# The least noisy terminal current

**Student:** My Monte Carlo run gives a current on every mesh edge between source and drain. The true current is the same through every cross-section, so why not read it at the drain and stop?

**Lecturer:** Because the other edges also carry information about that current. First, conventions. Let $F_{ij}=-F_{ji}$ be the measured current from node $i$ to node $j$, and $J_{ij}$ its true steady value. Then $F_{ij}=J_{ij}+\epsilon_{ij}$, where the errors have zero mean, are independent from edge to edge, and have known variances $s_{ij}^2>0$. The network is finite and connected. The true current is conserved:

$$\sum_j J_{ij}=0\ \text{(interior } i),\qquad \sum_j J_{Sj}=I,\qquad \sum_j J_{Dj}=-I .$$

Choose fixed node weights $w_i$ with $w_S=1$ at the source and $w_D=0$ at the drain, and form

$$\hat I=\sum_{(ij)}(w_i-w_j)F_{ij},$$

counting each edge once.

**Student:** The interior weights are arbitrary. How can that give the right current?

**Lecturer:** Collect the terms node by node. The mean is

$$\sum_{(ij)}(w_i-w_j)J_{ij}=\sum_i w_i\sum_j J_{ij}=1\cdot I+0\cdot(-I)=I .$$

The interior weights drop out of the mean, but they remain in the variance. We can use them to reduce it.

## Route 1: minimise over the node weights

**Lecturer:** Independence removes the cross terms between edges, so

$$V(w)=\operatorname{Var}\hat I=\sum_{(ij)}s_{ij}^2(w_i-w_j)^2 .$$

Setting the derivative with respect to each interior $w_k$ to zero gives

$$\sum_j s_{kj}^2(w_k-w_j)=0 .$$

This is the network Laplace equation with edge conductances $g_{ij}=s_{ij}^2$.

**Student:** Shouldn't a noisy edge be a large *resistance*?

**Lecturer:** Look at what multiplies the squared drop. In a resistor network the dissipated power is $\sum g_{ij}(w_i-w_j)^2$, so the variance takes the place of the conductance. A large $s_{ij}^2$ makes a drop of $w$ across that edge expensive.

**Student:** A zero derivative could be a saddle. And does a solution exist?

**Lecturer:** Let $u$ vanish at both terminals. If $V(u)=0$, then $u$ is equal at the two ends of every edge, and connectedness makes it zero everywhere. The quadratic form is therefore positive definite in the interior values. Its matrix is invertible, and the Laplace equation has one solution $w^*$. For any other choice $w^*+u$,

$$V(w^*+u)=V(w^*)+V(u)+2\sum_k u_k\sum_j s_{kj}^2(w_k^*-w_j^*) .$$

The last term vanishes: $u_k=0$ at the terminals, and the inner sum is zero at interior nodes. Hence $w^*$ is the unique minimum. Its value, again collected by nodes, is

$$V_{\min}=\sum_k w_k^*\sum_j s_{kj}^2(w_k^*-w_j^*)=\sum_j s_{Sj}^2(1-w_j^*)=G_{\rm eff}.$$

This is the network current leaving the source at unit potential difference, which defines the effective conductance. Since $w$ is dimensionless, $G_{\rm eff}$ has the unit of a squared current.

## Route 2: repair the currents first

**Student:** You assumed from the start that the estimator comes from node weights. Perhaps a cleverer combination of edges does better.

**Lecturer:** Then let us start without node weights. Give each edge an orientation and stack the edge currents into vectors $F$ and $J$. Let $B$ have one row per interior node, with $+1$ for an edge leaving it, $-1$ for an edge entering it and $0$ otherwise. Let the row $c$ do the same for the source. Then $BJ=0$ and $cJ=I$. With $Q=\operatorname{diag}(s_e^2)$, find the conserved currents closest to the data by minimising

$$\tfrac12(J-F)^TQ^{-1}(J-F)\quad\text{subject to } BJ=0 .$$

With Lagrange multipliers $\mu$, stationarity gives $\hat J=F-QB^T\mu$. The constraint then gives $\mu=K^{-1}BF$, where $K=BQB^T$.

**Student:** Is $K$ invertible?

**Lecturer:** Yes. $x^TKx$ is the variance-weighted sum of squared differences of node values $x$, taken as zero at the terminals. In a connected network it is positive unless $x=0$. The source current of the repaired field is

$$\hat I=c\hat J=a^TF,\qquad a=c^T+B^Tw,\qquad w=-K^{-1}BQc^T .$$

On an edge from $i$ to $j$ this reads $a_e=w_i-w_j$, with $w_S=1$ and $w_D=0$. The node weights have appeared by themselves. Moreover,

$$BQa=BQc^T+Kw=0,$$

which is the same Laplace equation.

**Student:** Closest currents are one thing, least variance is another.

**Lecturer:** So compare with any linear estimator $(a+b)^TF$ that is unbiased for every conserved current. Both $a$ and $a+b$ return $I$, so $b^TJ=0$ whenever $BJ=0$. The vector $Qa$ is itself such a conserved current, hence $b^TQa=0$ and

$$\operatorname{Var}[(a+b)^TF]=a^TQa+b^TQb\ \ge\ a^TQa .$$

Equality requires $b=0$. Finally,

$$a^TQa=cQa+w^TBQa=cQa=\sum_j s_{Sj}^2(1-w_j)=G_{\rm eff}.$$

## The channel as a chain

**Student:** Show me numbers. My channel is 20 nm long, and the source edges are the noisy ones.

**Lecturer:** Take a model channel of that length with five edges of 4 nm each. In a chain, number the edges from the source and let $d_i$ be the drop of $w$ across edge $i$. The Laplace equation makes $s_i^2d_i$ the same on every edge, and the drops add to 1. Therefore

$$d_i=\frac{1/s_i^2}{\sum_k 1/s_k^2},\qquad V_{\min}=\sum_i s_i^2d_i^2=\frac{1}{\sum_i 1/s_i^2}.$$

The standard deviations below are assumed, and the readings are made up.

| Edge | $s_i$ (nA) | Reading (nA) | $d_i$ |
|---|---|---|---|
| 1 (source) | 6 | 57 | 0.0312 |
| 2 | 3 | 47 | 0.125 |
| 3 | 2 | 51 | 0.281 |
| 4 | 2 | 48 | 0.281 |
| 5 (drain) | 2 | 52 | 0.281 |

The estimate is 50.1 nA with standard deviation 1.06 nA. A weight that falls linearly along the channel has $d_i=1/5$. It gives 51 nA with standard deviation 1.51 nA. The drain edge alone has 2 nA.

**Student:** I would throw away the two source edges. They are the worst.

**Lecturer:** That removes two positive terms from $\sum 1/s_i^2$ and so raises the variance. The standard deviation becomes 1.15 nA. A noisy edge deserves a small weight, but not zero.

The plot below shows the standard deviation of each estimate as $s_1$ varies, with the other four edges kept at their values in the table. The least-variance weights stay below all three alternatives and level off as the source edge gets noisier. The linear weight keeps getting worse, and in the end it does worse than the drain edge alone.

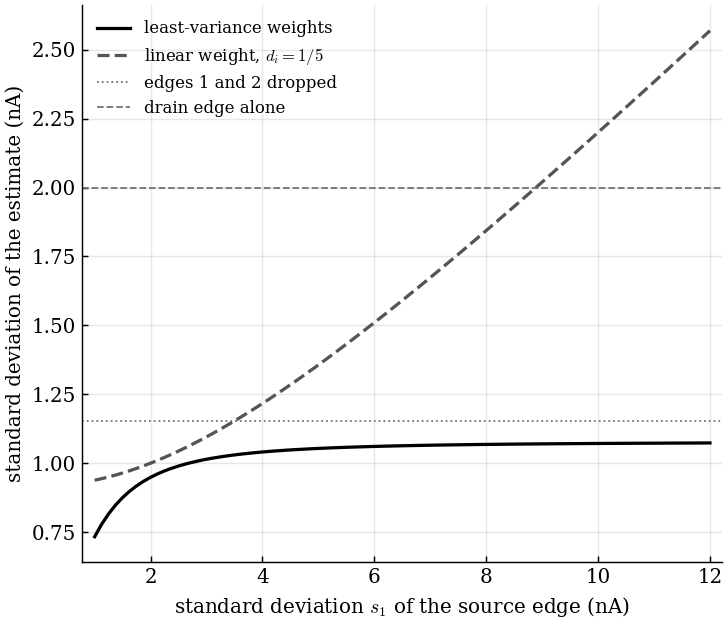

**Student:** A chain is just inverse-variance averaging. Does the network add anything?

**Lecturer:** Take two interior nodes, 1 and 2, and edges $S1$, $S2$, $12$, $1D$ and $2D$. Assume a standard deviation of 4 nA on $S1$ and 2 nA on each of the others. The Laplace equation gives $w_1=$ 0.765 and $w_2=$ 0.588.

**Student:** So the cross edge $12$ gets a weight, although no net terminal current has to pass through it?

**Lecturer:** Yes, because its weight is $w_1-w_2$, and $w_1$ and $w_2$ differ here. The minimum standard deviation is 2.33 nA, against 2.83 nA for adding the two drain edges.

## What each route assumes

**Student:** Which premises did you really use?

**Lecturer:** Both routes use a conserved true current, zero-mean errors, known positive variances, a connected network, and weights fixed independently of the readings. Neither uses a Gaussian distribution.

- **Route 1** restricts the estimator to differences of node weights. It uses independence to write the variance as a sum over edges.
- **Route 2** starts from a least-squares repair with weights $1/s_e^2$. Its comparison covers all linear estimators that are unbiased for every conserved current. Independence enters through the diagonal $Q$.

**Student:** And if one simulated particle is counted on two edges, so that their errors are correlated?

**Lecturer:** Then $Q$ has off-diagonal entries. If it is still positive definite, the algebra of Route 2 holds up to $V_{\min}=cQa$, with $BQa=0$. But $Qa$ on one edge then involves drops on other edges, so the equation is no longer Laplace's equation with conductances $s_{ij}^2$. For independent errors, the two routes give the same rule: solve that Laplace equation, weight each edge current by the drop of $w$, and the variance is $G_{\rm eff}$.